## Conformality of a deep via at low sticking

A closed round hole fills conformally when precursor molecules reach its lower wall almost as often as its upper wall. Two parameters govern the depletion between them: the aspect ratio and the probability that a wall impact leads to deposition. The derivation follows molecules from one wall impact to the next, obtains the axial current from this motion, and balances the current against the deposition below each depth.

### Premises and conventions

The via is a straight circular cylinder of diameter $d$ and depth $L$, with aspect ratio $A=L/d$. The coordinate $z$ runs from the open mouth, $z=0$, to the closed end, $z=L$. The scaled depth is $\zeta=z/L$.

1. **Free molecular flight.** Molecules cross the via without colliding with one another and without reacting in the gas. The hydrogen released by decomposition of SiH$_4$ therefore does not obstruct the incoming SiH$_4$.
2. **Constant sticking.** Each impact of SiH$_4$ on the wall leads to incorporation of its silicon atom with probability $s$. This probability is the same at every depth and does not depend on the flux. With probability $1-s$ the molecule leaves again as SiH$_4$.
3. **Diffuse re-emission.** A molecule that leaves the wall has no memory of its arrival direction. Its direction follows the cosine law, and it leaves from the point of impact. Molecules entering through the mouth, and those leaving the closed end, also follow the cosine law.
4. **Steady state and thin film.** The flux is steady, and the film is thin enough for $d$ and $L$ to be treated as constants.
5. **Deep via at low sticking.** The limit $A\to\infty$ is taken with
$$
\phi=A\sqrt{s}\sqrt{3}
$$
held fixed. Hence $s=(\phi/A)^2/3$ tends to zero.
6. **Smooth profile.** Let $\Gamma(z)$ be the number of SiH$_4$ molecules striking unit area of sidewall per unit time. It is written as $\Gamma(z)=g(\zeta)$, where $g$ and its first three derivatives are bounded on $0\le\zeta\le1$ by a constant $M$ independent of $A$. The fluxes entering the mouth and striking the closed end are bounded by the same $M$.

The thicknesses compared below are those of the sidewall film. The top value is that of the smooth profile at $\zeta=0$, and the bottom value is that at $\zeta=1$.

If $\Omega$ is the film volume per silicon atom and $\tau$ the deposition time, the local thickness is
$$
t(z)=\Omega\,s\,\Gamma(z)\,\tau .
$$
Since $\Omega$, $s$ and $\tau$ are common to all depths, the bottom-to-top thickness ratio is
$$
C=\frac{t(L)}{t(0)}=\frac{g(1)}{g(0)} .
$$
The task is thus to find $g$.

### The axial length of one flight

Consider a molecule leaving a point on the sidewall. Let $\mathbf n$ be the inward normal, $\mathbf e_z$ the axial unit vector, and $\mathbf t$ the tangential unit vector perpendicular to both. Its direction is
$$
\mathbf u=\sin\alpha\cos\beta\,\mathbf n+\sin\alpha\sin\beta\,\mathbf t+\cos\alpha\,\mathbf e_z,
$$
with $0<\alpha<\pi$ and $-\pi/2<\beta<\pi/2$. The element of solid angle is $\sin\alpha\,d\alpha\,d\beta$. The cosine law assigns to it the probability
$$
dP=\frac{\mathbf u\cdot\mathbf n}{\pi}\sin\alpha\,d\alpha\,d\beta
=\frac{1}{\pi}\sin^2\alpha\,\cos\beta\,d\alpha\,d\beta .
$$
The integral over $\alpha$ is $\pi/2$ and that over $\beta$ is 2, so the total probability is 1.

Projected on the circular cross-section, the flight is a chord making the angle $\beta$ with the inward radius. This chord has length $d\cos\beta$. If the full flight has length $\ell$, its projection has length $\ell\sin\alpha$. Therefore
$$
\ell=\frac{d\cos\beta}{\sin\alpha},
\qquad
X=\ell\cos\alpha=d\cos\beta\cot\alpha,
$$
where $X$ is the axial displacement before the next impact in a cylinder without ends.

The transformation $\alpha\to\pi-\alpha$ reverses $X$ and leaves $dP$ unchanged. Forward and backward flights are equally likely, and the mean of $X$ over symmetric limits is zero. The mean square is
$$
\langle X^2\rangle
=\frac{d^2}{\pi}
\int_{-\pi/2}^{\pi/2}\cos^3\beta\,d\beta
\int_0^\pi\cos^2\alpha\,d\alpha
=\frac{d^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}
=\frac{2d^2}{3}.
$$

The current requires the probability $Q(x)$ that a flight advances by more than $x>0$ in one chosen axial direction. Exchanging the order of integration gives its first moment:
$$
\int_0^\infty xQ(x)\,dx
=\left\langle\int_0^{X}x\,dx\right\rangle_{X>0}
=\frac12\cdot\frac12\langle X^2\rangle
=\frac{d^2}{6}.
$$
The subscript means that flights with $X<0$ contribute zero. The second factor $1/2$ expresses the forward–backward symmetry.

A bound on $Q$ controls the long flights. The condition $X>x$ means $\tan\alpha<d\cos\beta/x$, and hence $\alpha<d\cos\beta/x$. Since $\sin^2\alpha\le\alpha^2$,
$$
Q(x)\le\frac1\pi\int_{-\pi/2}^{\pi/2}
\frac13\left(\frac{d\cos\beta}{x}\right)^3\cos\beta\,d\beta
=\frac{d^3}{3\pi x^3}\cdot\frac{3\pi}{8}
=\frac{d^3}{8x^3}.
$$

### The axial current

Let $J(z)$ be the net number of SiH$_4$ molecules crossing the section at $z$ per unit time, positive toward the closed end. A wall ring of width $dx$ at distance $x$ above the section emits $(1-s)\Gamma(z-x)\pi d\,dx$ molecules per unit time. The fraction $Q(x)$ of these crosses the section before the next wall impact. Rings below the section contribute in the opposite sense. Thus
$$
J(z)=\pi d(1-s)\left[
\int_0^z Q(x)\Gamma(z-x)\,dx-
\int_0^{L-z}Q(x)\Gamma(z+x)\,dx
\right]+J_{\rm e}(z),
$$
where $J_{\rm e}$ contains direct flights from the mouth and from the closed end.

Take a fixed interior depth and set $m=\min(z,L-z)=\mu L$, with $\mu>0$. Over $0<x<m$, the two wall integrals can be paired. Taylor's theorem gives
$$
\Gamma(z-x)-\Gamma(z+x)=-2x\Gamma'(z)+r(x),
\qquad |r(x)|\le\frac{M}{3}\left(\frac{x}{L}\right)^3.
$$
The even terms cancel. Replacing the upper limit $m$ by infinity in the first-moment integral yields the leading current
$$
-2\pi d(1-s)\Gamma'(z)\int_0^\infty xQ(x)\,dx
=-(1-s)\frac{\pi d^3}{3}\Gamma'(z)
=-(1-s)\frac{\pi d^2}{3A}g'(\zeta).
$$

Four contributions remain. Their bounds follow from $Q\le d^3/(8x^3)$ and from $1-s\le1$.

- The Taylor remainder contributes at most
$$
\pi d\,\frac{M}{3}\int_0^m\left(\frac{x}{L}\right)^3Q\,dx
\le\pi d^2\frac{M\mu}{24A^2}.
$$
- Extending the first-moment integral from $m$ to infinity changes the current by at most
$$
\pi d\,\frac{2M}{L}\int_m^\infty xQ\,dx
\le\pi d^2\frac{M}{4\mu A^2}.
$$
- The part of the longer wall without a partner on the other side contributes at most
$$
\pi d\,M\int_m^\infty Q\,dx
\le\pi d^2\frac{M}{16\mu^2A^2}.
$$
- A direct flight from either end to the section covers an axial distance of at least $m$ and a lateral distance of at most $d$. Its angle $\theta$ to the axis satisfies $\tan\theta\le d/m$. Under the cosine law, the fraction of molecules inside this cone is at most $\tan^2\theta$, hence at most $(d/m)^2$. Each end contributes at most
$$
\frac{\pi d^2}{4}M\left(\frac dm\right)^2
=\pi d^2\frac{M}{4\mu^2A^2}.
$$

All four bounds scale as $\pi d^2/A^2$, while the coefficient of $g'$ scales as $\pi d^2/A$. The scaled current is therefore
$$
\frac{3}{\pi d^2}AJ(z)=-(1-s)g'(\zeta)+O(A^{-1})
=-g'(\zeta)+O(A^{-1}).
$$
The last step uses $s=(\phi/A)^2/3$.

This is Knudsen diffusion in flux form. For a gas with local number density $n$ and uniform mean speed $\bar v$, kinetic theory gives $\Gamma=n\bar v/4$. The leading current becomes
$$
J=-\frac{\pi d^2}{4}\,D_{\rm K}\frac{dn}{dz},
\qquad D_{\rm K}=\frac{d\bar v}{3}.
$$
The speed cancels from the conformality because transport and wall impacts are both proportional to it.

### Balance below a given depth

In steady state, every molecule in the net current through the section at $z$ is consumed below that section. Consumption takes place on the remaining sidewall and on the closed end. With $\Gamma_{\rm b}$ the mean flux striking the closed end,
$$
J(z)=\pi d\,s\int_z^L\Gamma(z')\,dz'
+\frac{\pi d^2}{4}s\Gamma_{\rm b}.
$$
With $dz'=L\,d\zeta'$ and $s=(\phi/A)^2/3$, the scaled current becomes
$$
\frac{3}{\pi d^2}AJ(z)
=\phi^2\int_\zeta^1g(\zeta')\,d\zeta'
+\frac{\phi^2}{4A}\Gamma_{\rm b}.
$$
The last term vanishes as $A\to\infty$ at fixed $\phi$. Neglect of deposition on the closed end is therefore part of the same leading-order limit.

Equating the two expressions for the scaled current and retaining the leading order gives
$$
-g'(\zeta)=\phi^2\int_\zeta^1g(\zeta')\,d\zeta'.
$$
This relation contains both the differential equation and the condition at the closed end. Differentiation with respect to $\zeta$ gives
$$
g''(\zeta)=\phi^2g(\zeta),
$$
and letting $\zeta\to1$ gives
$$
g'(1)=0.
$$

### Thickness profile and conformality

The general solution can be written about the closed end as
$$
g(\zeta)=a\cosh[\phi(1-\zeta)]+b\sinh[\phi(1-\zeta)].
$$
Its derivative at $\zeta=1$ is $-\phi b$. For $\phi>0$, the condition $g'(1)=0$ requires $b=0$. The value at the mouth fixes $a=g(0)/\cosh\phi$, so
$$
\frac{t(z)}{t(0)}=\frac{g(\zeta)}{g(0)}
=\frac{\cosh[\phi(1-\zeta)]}{\cosh\phi}.
$$
Setting $\zeta=1$ gives the bottom-to-top ratio
$$
\boxed{C=\frac{t(L)}{t(0)}
=\frac{1}{\cosh\!\left(A\sqrt{s}\sqrt{3}\right)}}.
$$
It holds to leading order under the stated premises, with $A\to\infty$ and $\phi$ fixed.

The conformality depends on aspect ratio and sticking through the single product $A^2s$. Doubling the aspect ratio leaves $C$ unchanged if the sticking probability is divided by four. The flux at the mouth affects the thickness at every depth by the same factor and cancels from $C$.

The depth average of the sidewall thickness follows by integration:
$$
\frac{\langle t\rangle}{t(0)}
=\int_0^1\frac{\cosh[\phi(1-\zeta)]}{\cosh\phi}\,d\zeta
=\frac{\tanh\phi}{\phi}.
$$
This also confirms the material balance. The scaled current at the mouth is $-g'(0)=g(0)\phi\tanh\phi$, which equals $\phi^2$ times the depth average of $g$.

For small $\phi$, the expansion $\cosh\phi=1+\phi^2/2+O(\phi^4)$ gives
$$
1-C=\frac{\phi^2}{2}+O(\phi^4).
$$
The leading term is also an upper bound on the thickness deficit. Since $(2k)!\ge2^k k!$ for every nonnegative integer $k$, comparison of the power series gives $\cosh\phi\le e^{\phi^2/2}$. Hence
$$
C\ge e^{-\phi^2/2}\ge1-\frac{\phi^2}{2}.
$$

For a required ratio $C$ between 0 and 1, inversion gives the corresponding aspect ratio,
$$
A=\frac{\operatorname{arcosh}(1/C)}{\sqrt{s}\sqrt{3}}.
$$
At fixed $C$, it varies as $s^{-1/2}$.

### The closed-end term in the diffusion equation

The effect of deposition on the closed end can be evaluated within the diffusion equation by setting $\Gamma_{\rm b}=g(1)$ and retaining its term in the balance. The boundary condition becomes
$$
g'(1)=-\frac{\phi^2}{4A}g(1).
$$
The solution satisfying it is
$$
g(\zeta)=g(1)\left\{
\cosh[\phi(1-\zeta)]+
\frac{\phi}{4A}\sinh[\phi(1-\zeta)]
\right\},
$$
and the corresponding ratio is
$$
C_{\rm b}=\frac{1}{\cosh\phi+\dfrac{\phi}{4A}\sinh\phi}.
$$
The difference $C-C_{\rm b}$ isolates the effect of this one term. It does not include the other corrections of relative order $1/A$ in the current.

### Illustration: polysilicon in a capacitor hole

Consider polysilicon deposited from SiH$_4$ in a round capacitor hole with $A=$ 40. The sticking probability is an assumed model parameter, $s=$ 0.00001. The governing parameter is
$$
\phi=0.219.
$$
The bottom-to-top thickness ratio is therefore
$$
C=\frac1{\cosh\phi}=0.9765.
$$
The sidewall film at the bottom is 2.35 % thinner than at the top. The small-$\phi$ bound $\phi^2/2$ gives a deficit of 2.40 %. At half depth, the thickness is 98.2 % of its value at the top.

Retaining deposition on the closed end in the diffusion equation changes the ratio to $C_{\rm b}=$ 0.9762, a relative reduction of 0.030 %. For these inputs, the model thus predicts a bottom thickness of 97.6 % of the top thickness when closed-end loss is neglected.

The plot below shows the leading-order ratio $C$ against the aspect ratio for the assumed sticking probability $s=$ 0.00001 and for two larger values, 1 × 10⁻⁴ and 0.001; the vertical line marks the capacitor hole with $A=$ 40. Each curve falls as the hole deepens, and stronger sticking moves the fall to smaller aspect ratios. At the marked aspect ratio, $C$ drops from 0.98 at the lowest sticking probability to 0.22 at the highest.

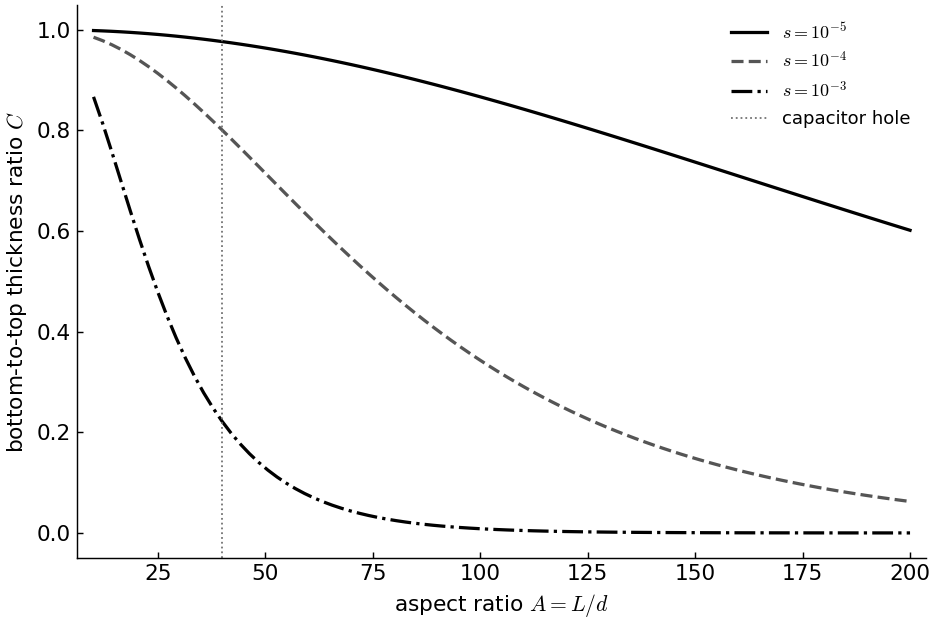

